Model and conventions

I consider a geophone with one sensitive axis. A silicon proof mass m hangs in a frame on springs of stiffness k = mω₀², with viscous damping b = mγ > 0. The frame moves with the ground at acceleration a(t), and x is the displacement of the mass relative to the frame. A coil on the mass has a conductor length ℓ in a uniform magnetic field B, with conductor, field and axis mutually perpendicular. A current I then exerts the force ΓI, where Γ = Bℓ. I take the coil to be driven by an ideal current source, so the voltage induced by its motion changes neither the current nor the damping.

The current is a commanded value I_c plus a noise I_n. With primes for time derivatives, Newton's law in the frame reads

x″ + γx′ + ω₀²x = −a + ξ + u.   (1)

Here u = ΓI_c/m is the feedback command and ξ = (F_T + ΓI_n)/m is the random force per unit mass, F_T being the thermal force of the damper. The displacement readout exerts no force and delivers

y = x + n,   (2)

where n is its noise. The controller computes u from y.

All spectral densities are one-sided and per hertz: a variance is the integral of S over f = ω/2π from 0 to ∞. A white noise with correlation ⟨n(t + τ)n(t)⟩ = rδ(τ) therefore has the density 2r. I take F_T, I_n and n to be stationary, of zero mean, mutually uncorrelated, and independent of the ground motion and of the choice of controller.

The damper stays in equilibrium at temperature T whether or not the loop is closed. In the classical limit ħω ≪ k_BT, the fluctuation–dissipation theorem gives F_T the density 4k_BTb. I write S_x for the density of n, S_I for that of I_n, and S_f = Γ²S_I for the noise in the feedback force. The density of ξ is then

S_ξ = 4k_BTb/m² + S_f/m².   (3)

I define the input-referred noise S_a of an output as its noise density divided by the squared magnitude of its response to ground acceleration at the same frequency. The result to be derived is

S_a(ω) = 4k_BTb/m² + |ω₀² − ω² + iωb/m|² S_x + S_f/m².   (4)

The controller does not appear in (4). For noiseless feedback, S_f = 0, the closed loop therefore has the same S_a as the open loop. The noise referred to ground velocity, S_a/ω², shares this invariance.

Route 1: solving the loop in the frequency domain

I let every quantity vary as exp(st) with s = iω and keep the same letters for the complex amplitudes. The mechanics is described by

D = s² + γs + ω₀² = ω₀² − ω² + iωγ.

The controller is linear and time-invariant, u = −Cy, where C(s) is a rational function that stays bounded as s → ∞. I require all poles of the closed loop to have negative real parts, so that transients decay and stationary spectra exist. The open loop is the case C = 0, which meets this requirement because γ > 0.

Equations (1) and (2) and the control law form three linear equations:

Dx = −a + ξ + u,   y = x + n,   u = −Cy.

I multiply the second by D and insert the first and the third, which gives Dy = −a + ξ − Cy + Dn. Solving for y, and then for u and x, I find

y = −(a − ξ − Dn)/(D + C),
u = C(a − ξ − Dn)/(D + C),   (5)
x = −(a − ξ + Cn)/(D + C).

Feedback changes the response of y to acceleration from −1/D to −1/(D + C). It also changes the response of y to readout noise, from 1 to D/(D + C). In y and in u, however, signal and noise enter through the single combination a − ξ − Dn, which does not contain C.

A stable linear filter multiplies a spectral density by the squared magnitude of its transfer function, and the densities of uncorrelated terms add. The noise densities of the two outputs are thus

S_y = (S_ξ + |D|²S_x)/|D + C|²,   S_u = |C|²S_y.   (6)

The squared responses to a are 1/|D + C|² for y and |C|²/|D + C|² for u. At any frequency where the chosen output responds, division gives

S_a = S_ξ + |D|²S_x.   (7)

With (3) and γ = b/m, this is (4).

The limit of large gain shows why the mechanical D survives in (7). As |C| → ∞ at fixed ω, (5) gives x → −n and u → a − ξ − Dn. The loop holds the reading y at zero, so it makes the mass follow the negative of the readout error. Moving the mass by −n against its spring, damper and inertia takes the force −mDn. The coil supplies this force, and it appears in the command next to the force ma that balances the ground acceleration.

Route 2: a state observer in the time domain

Here I use no transfer function of the loop. The command u(t) may be any causal function of the record y for which (1) has a solution. I take both noises to be white, with

⟨ξ(t + τ)ξ(t)⟩ = qδ(τ),   ⟨n(t + τ)n(t)⟩ = rδ(τ),

where q = S_ξ/2 and r = S_x/2 > 0. The plan is to turn the record into a signal whose noise is white and then to find how strongly the ground drives that signal.

For the state z = (x, x′)ᵀ, equations (1) and (2) become

z′ = Az + j(−a + ξ + u),   y = hz + n.

The matrix A has the rows (0, 1) and (−ω₀², −γ), j is the column (0, 1)ᵀ, and h is the row (1, 0). I run a model of the geophone beside the real one, feed it the same command, and correct it with the residual ν:

ẑ′ = Aẑ + ju + Lν,   ν = y − hẑ.   (8)

The gain L = (L₁, L₂)ᵀ is still free. Passing from y to ν loses no information: given ν, I recover y = ν + hẑ by running the model and the controller forward from their known initial states.

Subtracting (8) from the equation for z, I obtain for the error e = z − ẑ

e′ = Me + j(−a + ξ) − Ln,   ν = he + n,   (9)

with M = A − Lh. The command has cancelled. For given histories of a, ξ and n and a given initial error, the residual is the same function of time under every feedback law. This establishes the invariance, and it remains to evaluate the noise.

The characteristic polynomial of M is s² + ps + Ω², with

p = γ + L₁,   Ω² = ω₀² + γL₁ + L₂.   (10)

I will choose L so that p and Ω² are positive, which makes the initial error decay. Since (9) is linear, I can treat noise and signal separately.

With a = 0, the stationary covariance P = ⟨eeᵀ⟩ obeys the Lyapunov equation

MP + PMᵀ + q jjᵀ + r LLᵀ = 0.   (11)

For τ > 0 the solution of (9) gives ⟨e(t + τ)e(t)ᵀ⟩ = exp(Mτ)P and ⟨e(t + τ)n(t)⟩ = −r exp(Mτ)L. The later noise n(t + τ) is uncorrelated with ν(t). Hence

⟨ν(t + τ)ν(t)⟩ = h exp(Mτ)(Phᵀ − rL)   for τ > 0.

I choose L = Phᵀ/r, the Kalman gain. The correlation then vanishes for τ > 0, and by symmetry for τ < 0. What remains is the term rδ(τ) from n itself, so the residual is white with density 2r = S_x.

With this choice P₁₁ = rL₁ and P₁₂ = rL₂, and (11) becomes the Riccati equation AP + PAᵀ + q jjᵀ − r LLᵀ = 0. Its three independent elements are

2P₁₂ = rL₁²,
P₂₂ = ω₀²P₁₁ + γP₁₂ + rL₁L₂,
q = 2ω₀²P₁₂ + 2γP₂₂ + rL₂².

The first says L₂ = L₁²/2. Inserting the second into the third, and using 2γ²L₂ = γ²L₁², I get

q/r = (γL₁ + L₂)² + 2ω₀²(γL₁ + L₂).

By (10) the right side equals Ω⁴ − ω₀⁴. Also by (10), p² − 2Ω² = γ² − 2ω₀² + L₁² − 2L₂, and the last two terms cancel. Therefore

Ω⁴ = ω₀⁴ + q/r,   p² = γ² + 2(Ω² − ω₀²).   (12)

I take the positive roots for Ω² and p, which fixes L₁ = p − γ and makes M stable. For a stable M the solution of (11) is unique, so the P found here is the covariance of the error.

For the signal I average (9) over the noise. The mean residual μ = ⟨ν⟩ equals ⟨e₁⟩ and satisfies

μ′ = −L₁μ + ⟨e₂⟩,   ⟨e₂⟩′ = −(ω₀² + L₂)μ − γ⟨e₂⟩ − a.

Eliminating ⟨e₂⟩ leaves μ″ + pμ′ + Ω²μ = −a. A ground acceleration a₀ cos ωt thus produces a steady oscillation of μ with squared amplitude a₀²/[(Ω² − ω²)² + p²ω²]. Dividing the white density S_x by this squared response per unit a₀², I have

S_a = S_x[(Ω² − ω²)² + p²ω²].   (13)

The bracket expands to Ω⁴ + (p² − 2Ω²)ω² + ω⁴. By (12) this is q/r + (ω₀² − ω²)² + γ²ω². Since S_x q/r = S_ξ,

S_a = S_ξ + [(ω₀² − ω²)² + γ²ω²]S_x,

which is again (4). For a stable loop with a linear time-invariant controller, (8) makes ν a linearly filtered version of y. A filter scales signal and noise alike at each frequency, so the same S_a then belongs to y and to u.

What each route assumes

Both routes assume the linear mechanics (1), a force proportional to the coil current, and an additive readout noise that exerts no force. Both assume that closing the loop leaves m, ω₀, b, T and S_x as they were. Both work with means and second moments, so neither needs Gaussian noise.

Both also use the ideal current source. Suppose instead that the coil circuit has a finite resistance R at temperature T and no inductance. The induced voltage then drives a current −Γx′/R, which adds Γ²/R to the damping. The Johnson current, of density 4k_BT/R, adds a force density 4k_BTΓ²/R. Equation (4) holds with b replaced by b + Γ²/R in both places, and S_f then stands for the drive noise in excess of this Johnson noise.

Route 1 needs a linear, time-invariant controller and a stable closed loop. It does not need white noise, so S_x and S_f may depend on frequency. Its invariance statement does not need uncorrelated sources either. If n and ξ have a cross density S_nξ, the density of the product nξ*, then (7) gains the term 2 Re(D S_nξ), which is again free of C.

Route 2 needs white, uncorrelated sources and an observer that has the true ω₀, γ and command u. If the coil actually delivered (1 + ε)u, a term εju would remain in (9) and bring the controller back in. This route needs neither a linear controller nor a stable loop, because the stability it uses is that of M. With a nonlinear controller, its statement concerns the residual ν, whose response to the ground is linear by (9).

A model geophone

I assume a mass of 0.25 g on four clamped–guided Euler–Bernoulli beams along a ⟨100⟩ direction of silicon. Their assumed dimensions are length Λ = 8 mm, depth H = 0.4 mm and width W = 0.02 mm in the direction of motion. The compiled elastic constants c₁₁ = 165.64 GPa and c₁₂ = 63.94 GPa (Oses 2018) give the Young's modulus

E = (c₁₁ − c₁₂)(c₁₁ + 2c₁₂)/(c₁₁ + c₁₂) = 130 GPa.

Then k = 4EHW³/Λ³ = 3.25 N/m and f₀ = ω₀/2π = 18.1 Hz.

I work at T = 300 K and further assume b = 3 × 10⁻⁴ kg/s, S_x = 4 × 10⁻²⁶ m²/Hz, B = 0.5 T, ℓ = 0.1 m and S_I = 4 × 10⁻²² A²/Hz. The numbers below belong to this model. The thermal term of (4) has the square root 8.92 nm/(s²√Hz), and the drive term 4 nm/(s²√Hz).

For the controller I take C = g(1 + sτ₁)/(1 + sτ₂), with assumed values g = 10⁶ s⁻², τ₁ = 1.5 ms and τ₂ = 0.1 ms. The closed-loop poles are the roots of

τ₂s³ + (1 + γτ₂)s² + (γ + ω₀²τ₂ + gτ₁)s + ω₀² + g.

All coefficients are positive. Because τ₁ > τ₂, the product of the middle two exceeds that of the outer two, so the loop is stable by the Routh–Hurwitz criterion. For the observer, (12) gives Ω/2π = 35.8 Hz and p = 274 s⁻¹.

The table lists the open-loop response 1/|D| and the closed-loop response 1/|D + C| in s², followed by √S_a in nm/(s²√Hz). The last two columns include the drive noise.

f (Hz) | open response | closed response | √S_a with S_f = 0 | √S_a from (6) | √S_a from (13)
1 | 7.71 × 10⁻⁵ | 9.87 × 10⁻⁷ | 9.29 | 10.1 | 10.1
18.1 | 0.00731 | 9.86 × 10⁻⁷ | 8.92 | 9.77 | 9.77
50 | 1.17 × 10⁻⁵ | 9.74 × 10⁻⁷ | 19.3 | 19.7 | 19.7
200 | 6.39 × 10⁻⁷ | 5.66 × 10⁻⁷ | 313 | 313 | 313

Closing the loop reduces the response by a factor of 78.1 at 1 Hz and by a factor of 7410 at resonance, while the column for S_f = 0 holds for the open and the closed loop alike. The readout term of (4) equals the thermal term where |D|²S_x = 4k_BTb/m², that is, at

ω² = ω₀² − γ²/2 + √[(ω₀² − γ²/2)² − ω₀⁴ + 4k_BTb/(m²S_x)].

In the model this frequency is 38.2 Hz. The thermal term is the larger one below it and the readout term above it, and no choice of g, τ₁ or τ₂ that keeps the loop stable moves this boundary.

Compared with the flat thermal and drive terms of (4), the readout term varies strongly with frequency, as the plot of their square roots and of √S_a shows for the model at T = 300 K. It dips at the resonance f₀ = 18.1 Hz, where the total stays near the thermal floor, and it takes over above 38.2 Hz, where √S_a approaches a growth as ω². The curve for S_f = 0 belongs to the open and the closed loop alike, and only the drive noise lifts the other total above it, from 9.29 to 10.1 nm/(s²√Hz) at 1 Hz.

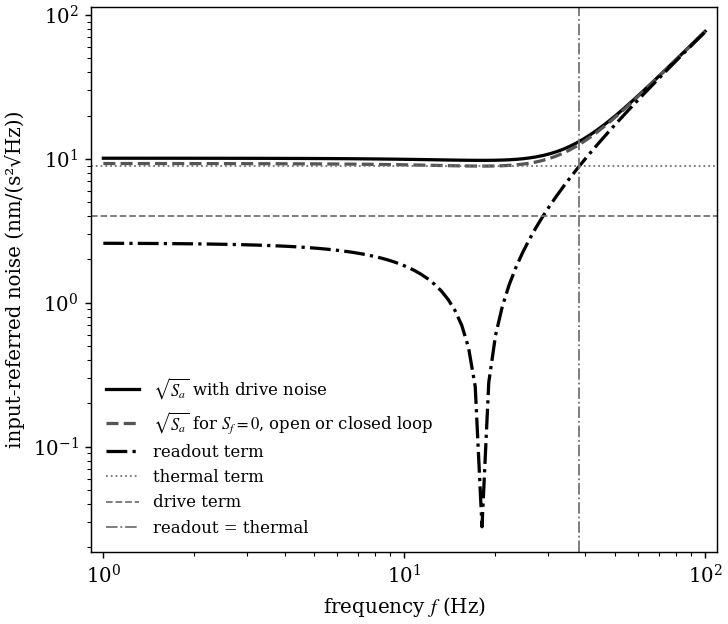

